Ham relaxation rate for internal gettering, in the bulk and under a denuded zone

1. Statement

Premises. A metal dissolved in silicon at constant temperature diffuses with a constant diffusivity D and starts from a uniform concentration C₀. The sinks are oxide precipitates, taken as spheres of fixed radius r and number density n, with nr³ ≪ 1. Each sits at the centre of an equal share of the volume, represented by a spherical cell of radius R with (4π/3)R³n = 1. Capture is diffusion-limited: at the surface of a precipitate the concentration is held at a constant equilibrium value C_eq < C₀. There are no other sinks. C denotes the dissolved concentration averaged over the scale of a cell, and the remaining fraction of the excess is

u = (C − C_eq)/(C₀ − C_eq).

Bulk law. Where the precipitates fill space uniformly, to leading order in r/R,

C − C_eq = (C₀ − C_eq) exp(−t/τ), with 1/τ = 4πnrD. (1)

This is the Ham rate. The length that belongs to it is the capture length

L = √(Dτ) = 1/√(4πnr). (2)

Denuded zone. Let x be the depth below the wafer surface. The layer 0 ≤ x < w contains no precipitates, and the half-space x > w contains them at density n. No metal crosses the surface x = 0. The precipitates are treated as a continuous sink, which presupposes that R is small compared with both L and w. With a = w/L, the excess in the layer decays at late times with the time constant

τ_w = τ/cos²θ = w²/(Dθ²), where θ = a cos θ and 0 < θ < π/2. (3)

The mean relaxation time at the surface, defined as the integral of u(0, t) over all t > 0, is

t_m = τ + wL/D + w²/(2D). (4)

Both times exceed τ for any w > 0. Section 6 proves (1), (3) and (4).

2. Setting

The metal is iron at 600 °C, and the precipitates have density n = 10⁹ cm⁻³ and radius r = 50 nm. The model takes an assumed diffusivity D = 1.5 × 10⁻⁷ cm²/s at this temperature and an assumed denuded-zone width w = 50 µm. The times and fractions below rest on these two parameters and are the model's. The value of C_eq is not needed, because it has been scaled out of u.

The data give nr³ = 1.25 × 10⁻⁷, R = 6.20 µm, L = 39.9 µm and a = 1.25. Two quantities are sought: the fraction of the excess left at the surface after 600 s, and the time needed to bring that fraction down to η = 0.01.

3. A wrong attempt

The following argument is wrong, and so are both of its answers.

Line 1. The precipitates capture iron at the Ham rate 1/τ = 4πnrD, so that τ = 106 s.

Line 2. This is the gettering rate of the wafer, so ∂u/∂t = −u/τ at every depth, the denuded zone included.

Line 3. With u = 1 at t = 0, the solution is u(x, t) = exp(−t/τ), at the surface as everywhere else.

Line 4. After 600 s the surface therefore retains a fraction 0.00350 of its excess, and it reaches η after τ ln(1/η) = 489 s. (Both values are wrong.)

4. The symptom

The attempt does not conserve iron. The denuded zone has no sinks and its upper face is closed, so any iron that leaves it has to diffuse through the plane x = w. Integrating the diffusion equation across the layer gives the balance

d/dt ∫₀ʷ u dx = D ∂u/∂x at x = w. (5)

For the profile of line 3 the left side is −(w/τ) exp(−t/τ). The right side is zero, because that profile is flat. Iron disappears from a region in which nothing captures it and out of which nothing flows.

A second sign is that the answer does not contain w. Since u cannot be negative, the maximum principle shows that the layer empties fastest when its lower face is held at u = 0. Under such a perfect absorber the slowest mode is cos(πx/2w), with time constant

τ_abs = 4w²/(π²D). (6)

This exceeds τ = L²/D once w > πL/2, which is 62.7 µm for the present precipitates. For any wider zone the attempt would have dilute precipitates clear the layer faster than a perfect absorber can.

5. The faulty line

Line 2 is at fault. The n in the Ham rate is the density of sinks at the place considered, so the capture term is 4πn(x)rD·u. In the denuded zone n(x) = 0 and the term vanishes. Line 1 is correct for the bulk, and lines 3 and 4 follow correctly from the false line 2.

Once the capture term depends on depth, u develops a gradient and the diffusion term has to be kept. Line 2 is to be replaced by

∂u/∂t = D ∂²u/∂x² for 0 < x < w,
∂u/∂t = D ∂²u/∂x² − u/τ for x > w. (7)

The conditions are u = 1 at t = 0, ∂u/∂x = 0 at x = 0, continuity of u and ∂u/∂x at x = w, and boundedness at large depth.

6. The mended derivation

The bulk rate

Let ρ be the distance from the centre of a precipitate. The local excess obeys the diffusion equation in r < ρ < R and vanishes at ρ = r. Its radial derivative vanishes at ρ = R, because identical cells exchange no metal. The spherically symmetric modes that vanish at ρ = r are

ψ(ρ) = sin[κ(ρ − r)]/ρ,

and each decays as exp(−Dκ²t). With y = κR and ε = r/R, the condition at ρ = R becomes

tan[y(1 − ε)] = y. (8)

For ε ≪ 1 the lowest root is small. Expanding the tangent gives y(1 − ε) + y³(1 − ε)³/3 + … = y, so that y² = 3ε to leading order. The decay rate is then

Dκ² = 3Dr/R³ = 4πnrD.

For a uniform start, the share of this mode in the cell average is

f = (∫ψρ² dρ)² / (∫ρ² dρ · ∫ψ²ρ² dρ),

with all integrals taken from r to R. As ε → 0 the mode becomes proportional to 1 − r/ρ, which is uniform except in a vanishing part of the cell. Hence f → 1, and the cell average follows the single exponential (1).

In the setting ε = 0.00806. The lowest root of (8) gives a rate 1.5 % above the leading-order value, and f = 0.99996. The leading-order rate is used in all that follows.

The same rate can be read locally. Around one sphere in surroundings of concentration C, the steady excess is (C − C_eq)(1 − r/ρ). By Fick's law it carries an inward current 4πrD(C − C_eq). Multiplying by the local density n(x) gives the capture term of (7). Because (R/L)² = 3ε, a cell is small compared with L in the dilute limit, as the continuous description requires.

The slowest mode with a denuded zone

Put ξ = x/L and σ = t/τ, so that the boundary of the zone lies at ξ = a. Seek a solution of (7) of the form u = φ(ξ) exp(−k²σ) with 0 < k < 1. The function that is flat at the surface, continuous at ξ = a and decaying at depth is

φ = cos kξ for ξ < a,
φ = cos(ka) exp[−√(1 − k²)(ξ − a)] for ξ > a.

Continuity of the slope requires

k tan ka = √(1 − k²). (9)

The lowest root has θ = ka between 0 and π/2. Squaring (9) gives k²/cos²θ = 1, so k = cos θ and √(1 − k²) = sin θ. Substituting k = θ/a gives θ = a cos θ. This equation has one root in the interval, since its left side rises from zero while its right side falls to zero. The time constant is τ/k², which is (3).

The mode passes both checks of section 4. In scaled variables the two sides of (5) are −k² ∫₀ᵃ cos kξ dξ and −k sin ka, each multiplied by exp(−k²σ), and these are equal. Moreover θ < π/2 implies τ_w > τ_abs.

The two limits follow from θ = a cos θ. For a ≪ 1, θ ≈ a and

τ_w ≈ τ(1 + w²/L²),

so the bulk time constant is recovered as the zone closes. For a ≫ 1, cos θ ≈ π/2 − θ gives θ ≈ (π/2)a/(a + 1), and

τ_w ≈ 4(w + L)²/(π²D).

The bulk then acts as a perfect absorber placed one capture length below the zone.

The surface concentration at all times

Let U(ξ, p) be the Laplace transform of u with respect to σ, and write q = √p and m = √(p + 1), with Re m > 0. The transformed equations (7), with the initial value u = 1, have the solutions

U = 1/p + P cosh qξ for ξ < a,
U = 1/m² + Q exp[−m(ξ − a)] for ξ > a.

Far below the zone U tends to 1/(p + 1), the transform of exp(−σ). The bulk law (1) thus holds at large depth for any fixed time.

Matching value and slope at ξ = a gives

1/p + P cosh qa = 1/m² + Q and Pq sinh qa = −mQ.

Eliminating Q yields P = −1/(pmG), where G = m cosh qa + q sinh qa. At the surface,

U(0, p) = [1 − 1/(mG)]/p. (10)

For small p, mG = 1 + (1 + a + a²/2)p + …, so (10) has no pole at p = 0 and tends there to 1 + a + a²/2. This limit is the integral of u(0, t) over σ. Multiplying it by τ = L²/D proves (4).

Expression (10) is even in q. Its singularities are therefore the zeros of G and the branch cut of m along p ≤ −1. The zeros belong to modes that decay with depth, and they are real because the spatial operator in (7) is self-adjoint. At p = −k², the condition G = 0 is equation (9).

Now take a < π, which holds in the setting. Equation (9) needs tan ka > 0 with ka < π, so its lowest root, k = cos θ, gives the single pole. At that pole dG/dp = (a + 1/sin θ)/(2 cos θ), and the residue of (10) is

A = 2/(cos θ + θ sin θ). (11)

On the upper side of the cut put m = iμ and p = −K², with K = √(1 + μ²). There

Im U = sin Ka / [Kμ(μ² + sin²Ka)].

The cut contributes −1/π times the integral of Im U · exp(−K²σ) over K², and d(K²) = 2μ dμ. Adding the pole gives

u(0, t) = A exp(−t/τ_w) − J(t), (12)

J(t) = (2/π) ∫₀^∞ sin(Ka) exp(−K²t/τ) / [K(μ² + sin²Ka)] dμ.

Since K ≥ 1 and the integral converges absolutely at t = 0, |J| is bounded by a constant times exp(−t/τ). As τ_w > τ, the first term of (12) dominates at late times.

7. Size of the error

In the setting θ = 0.838 and A = 1.55. The late-time constant is τ_w = 237 s, which is 2.24 times the value τ = 106 s used in the wrong attempt. The mean relaxation time at the surface is t_m = 322 s, where the attempt gives τ.

The fraction of the excess left at the surface compares as follows.

| t (s) | Wrong: exp(−t/τ) | Correct: equation (12) | Correct/wrong |
|---|---|---|---|
| 60 | 0.568 | 0.949 | 1.67 |
| 300 | 0.0592 | 0.420 | 7.10 |
| 600 | 0.00350 | 0.123 | 35.0 |
| 1200 | 1.23 × 10⁻⁵ | 0.00983 | 803 |

After 600 s the surface retains a fraction 0.123, so the attempt understates the excess iron by a factor of 35.0. The error grows without bound: since 1/τ − 1/τ_w = sin²θ/τ, the ratio in the last column approaches A exp(t sin²θ/τ).

The first term of (12) gives the time needed to reach the fraction η as

t_η = τ_w ln(A/η) = 1200 s.

At that time J is less than a thousandth of η. The required anneal is 2.45 times as long as the 489 s of line 4. An anneal stopped at the wrong time leaves a fraction 0.195 at the surface, 19.5 times the target.

Compared with the wrong exp(−t/τ), the correct surface fraction (12) starts flat and then falls more slowly, as the logarithmic plot shows for w = 50 µm and τ = 106 s. It soon joins its first term, the straight line A exp(−t/τ_w) with τ_w = 237 s, so the gap to the wrong line keeps widening. The wrong line crosses the target η = 0.01 at 489 s, the correct curve only at 1200 s.

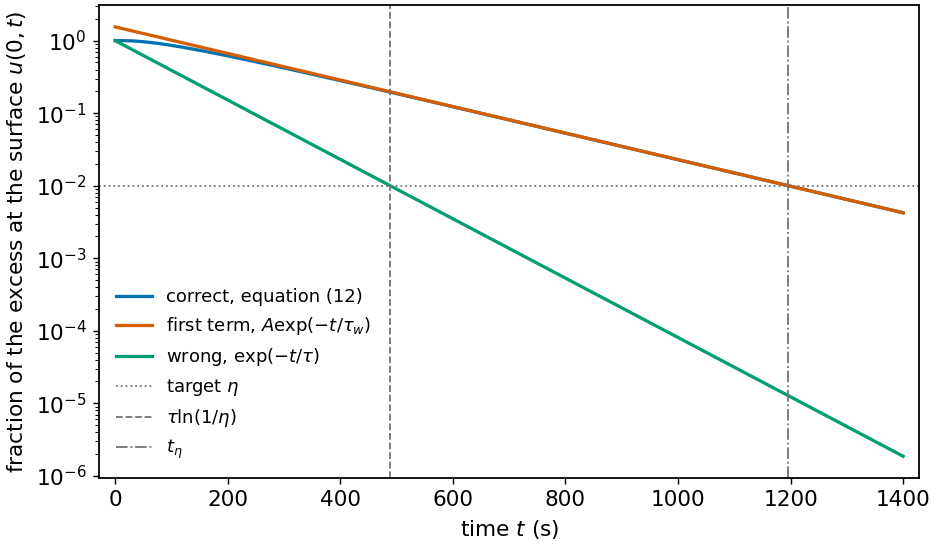

By (2), (3) and (4), the ratios τ_w/τ and t_m/τ depend on a = w√(4πnr) alone and are independent of the assumed D. For the same precipitates and several assumed widths, each more than five times R, they are:

| w (µm) | a | τ_w/τ | t_m/τ |
|---|---|---|---|
| 50 | 1.25 | 2.24 | 3.04 |
| 100 | 2.51 | 5.09 | 6.65 |
| 200 | 5.01 | 14.7 | 18.6 |

By (3) and (4), the bulk time constant approximates the relaxation times of the surface when R ≪ w ≪ L. In the setting w exceeds L, and both times are more than twice τ.